\section*{Loss of critical height by a softened sidewall skin}

\subsection*{Problem}

Two long, parallel model lines of spin-on carbon have been immersed in an organic solvent, which softened a skin on both sidewalls of each line. During drying, solvent still fills the gap between the two lines up to their tips, while the gaps outside the pair are dry. The data are as follows.

\begin{itemize}
\item Line width $W=20$ nm, initial gap $d=20$ nm, line height $H=80$ nm (given).
\item Modulus of the unsoftened carbon $E=8$ GPa, modulus of the skin $E_s=2$ GPa, skin thickness $a=3$ nm on each side (assumed).
\item Surface tension of the solvent $\gamma=0.02$ N/m, contact angle zero (assumed).
\end{itemize}

Both moduli are plane-strain moduli, that is, Young's modulus divided by $1-\nu^2$, with $\nu$ Poisson's ratio.

(a) Does the pair stay open if the lines are not softened? (b) Does it stay open with the skins? (c) What is the greatest skin thickness at which an open equilibrium exists?

\subsection*{Premises}

Each line is a slender elastic beam, clamped at a rigid base, with small slopes. The skins are bonded to the core, run the full height, and change neither the width nor the stress-free shape. The two lines bend towards each other by equal amounts. The weight of the liquid and bending by the vertical pull of the meniscus are left out.

\subsection*{Solution}

\textbf{Step 1: capillary load.} Let $\delta$ be the deflection of each tip. The gap at the tips is then $d-2\delta$. At zero contact angle the meniscus is a half cylinder of radius $(d-2\delta)/2$, so the liquid pressure lies below the ambient pressure by
\begin{equation}
p=\frac{2\gamma}{d-2\delta}.
\label{eq:load}
\end{equation}
This difference loads each line uniformly over its height.

\textbf{Step 2: elastic response.} Let $B$ be the bending stiffness per unit length of line. At height $z$ the bending moment per unit length is $p(H-z)^2/2$, and the curvature is this moment divided by $B$. Curvature at $z$ moves the tip with lever arm $H-z$, hence
\begin{equation}
\delta=\int_0^H\frac{p(H-z)^3}{2B}\,dz=\frac{pH^4}{8B}.
\label{eq:tip}
\end{equation}

\textbf{Step 3: pull-in.} Inserting \eqref{eq:load} into \eqref{eq:tip} gives
\begin{equation}
\delta\,(d-2\delta)=\frac{\gamma H^4}{4B}.
\label{eq:balance}
\end{equation}
The left side has its maximum, $d^2/8$, at $\delta=d/4$. If the right side is larger, no open equilibrium exists and the lines close. The critical height is therefore
\begin{equation}
H_c=\left(\frac{Bd^2}{2\gamma}\right)^{1/4}.
\label{eq:hc}
\end{equation}
Below $H_c$ there are two equilibria. Between them the elastic restoring pressure $8B\delta/H^4$ exceeds the capillary pressure; below the smaller deflection it is the weaker of the two. The smaller deflection is thus stable, and initially straight lines that bend slowly come to rest there.

\textbf{Step 4: stiffness with skins.} Let $y$ be the distance from the mid-plane of the line. Since the skins are equal, the neutral plane is the mid-plane, and
\begin{equation}
B=2\int_0^{W/2-a}E\,y^2\,dy+2\int_{W/2-a}^{W/2}E_s\,y^2\,dy .
\end{equation}
With $q=(1-2a/W)^3$ this becomes
\begin{equation}
B=\frac{EW^3}{12}\left[q+\frac{E_s}{E}(1-q)\right].
\label{eq:stiff}
\end{equation}
Let $H_0$ be the critical height without skins ($a=0$, $q=1$) and $H_s$ that with skins. Equations \eqref{eq:hc} and \eqref{eq:stiff} give
\begin{equation}
H_0=\left(\frac{EW^3d^2}{24\gamma}\right)^{1/4},\qquad
\frac{H_s}{H_0}=\left[q+\frac{E_s}{E}(1-q)\right]^{1/4}.
\label{eq:result}
\end{equation}

\textbf{(a) Without softening.} Using $1\ \mathrm{GPa\,nm}=1\ \mathrm{N/m}$,
\begin{equation}
H_0=\left[\frac{(8\ \mathrm{GPa})(20\ \mathrm{nm})^3(20\ \mathrm{nm})^2}{24\,(0.02\ \mathrm{N/m})}\right]^{1/4}=85.5\ \mathrm{nm}.
\end{equation}
This exceeds $H=80$ nm, so the pair stays open. The smaller root of \eqref{eq:balance} gives the tip deflection:
\begin{equation}
\delta=\frac d4\left[1-\sqrt{1-\left(\frac{H}{H_0}\right)^4}\right]=2.59\ \mathrm{nm}.
\end{equation}

\textbf{(b) With the skins.} The quantity $q$ defined in Step 4 is
\begin{equation}
q=\left(1-\frac{2\times 3\ \mathrm{nm}}{20\ \mathrm{nm}}\right)^3=0.343.
\end{equation}
With $E_s/E=0.250$, the height factor in \eqref{eq:result} is $0.844$, and
\begin{equation}
H_s=0.844\times 85.5\ \mathrm{nm}=72.1\ \mathrm{nm}.
\end{equation}
This is less than $H=80$ nm. The pair has no open equilibrium and collapses.

\textbf{(c) Greatest skin thickness.} Setting $H_s=H$ in \eqref{eq:result} and solving for $q$, then for $a$, gives
\begin{equation}
q_{\min}=\frac{(H/H_0)^4-E_s/E}{1-E_s/E}=0.691,
\end{equation}
\begin{equation}
a_{\max}=\frac W2\left(1-q_{\min}^{1/3}\right)=1.16\ \mathrm{nm}.
\end{equation}
At this thickness the pair is exactly at pull-in; a thicker skin closes it. All three answers belong to the model with its assumed moduli, skin thickness, surface tension and contact angle.

Step 4 gives the critical height $H_s$ as a function of the skin thickness $a$, plotted here for $W=20$ nm, $d=20$ nm, $E=8$ GPa, $E_s=2$ GPa and $\gamma=0.02$ N/m. The curve falls from $H_0=85.5$ nm at $a=0$ and crosses the line height $H=80$ nm at $a_{\max}=1.16$ nm. To the right of this crossing the lines are taller than the critical height, and the pair closes.

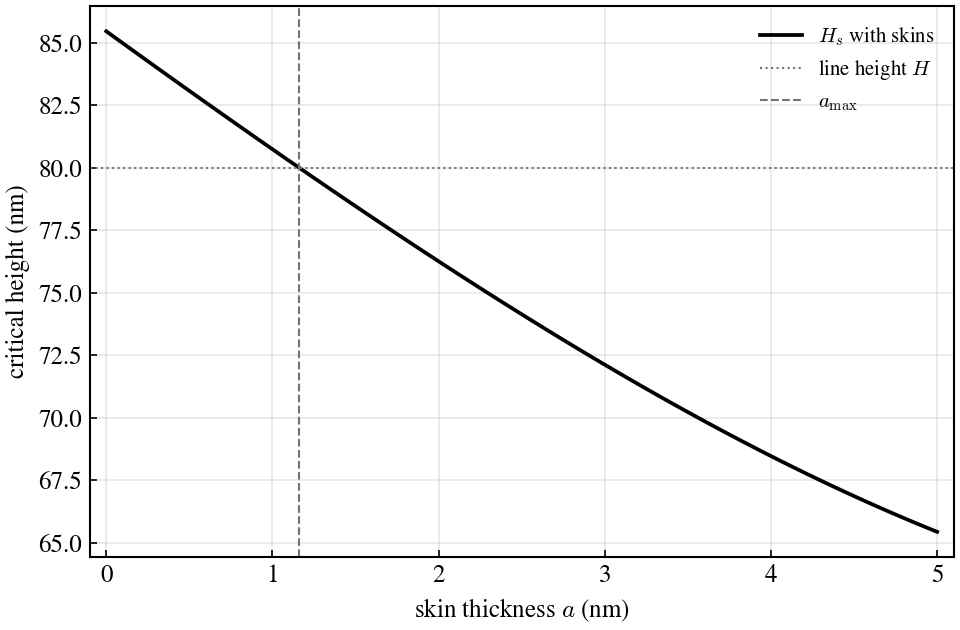

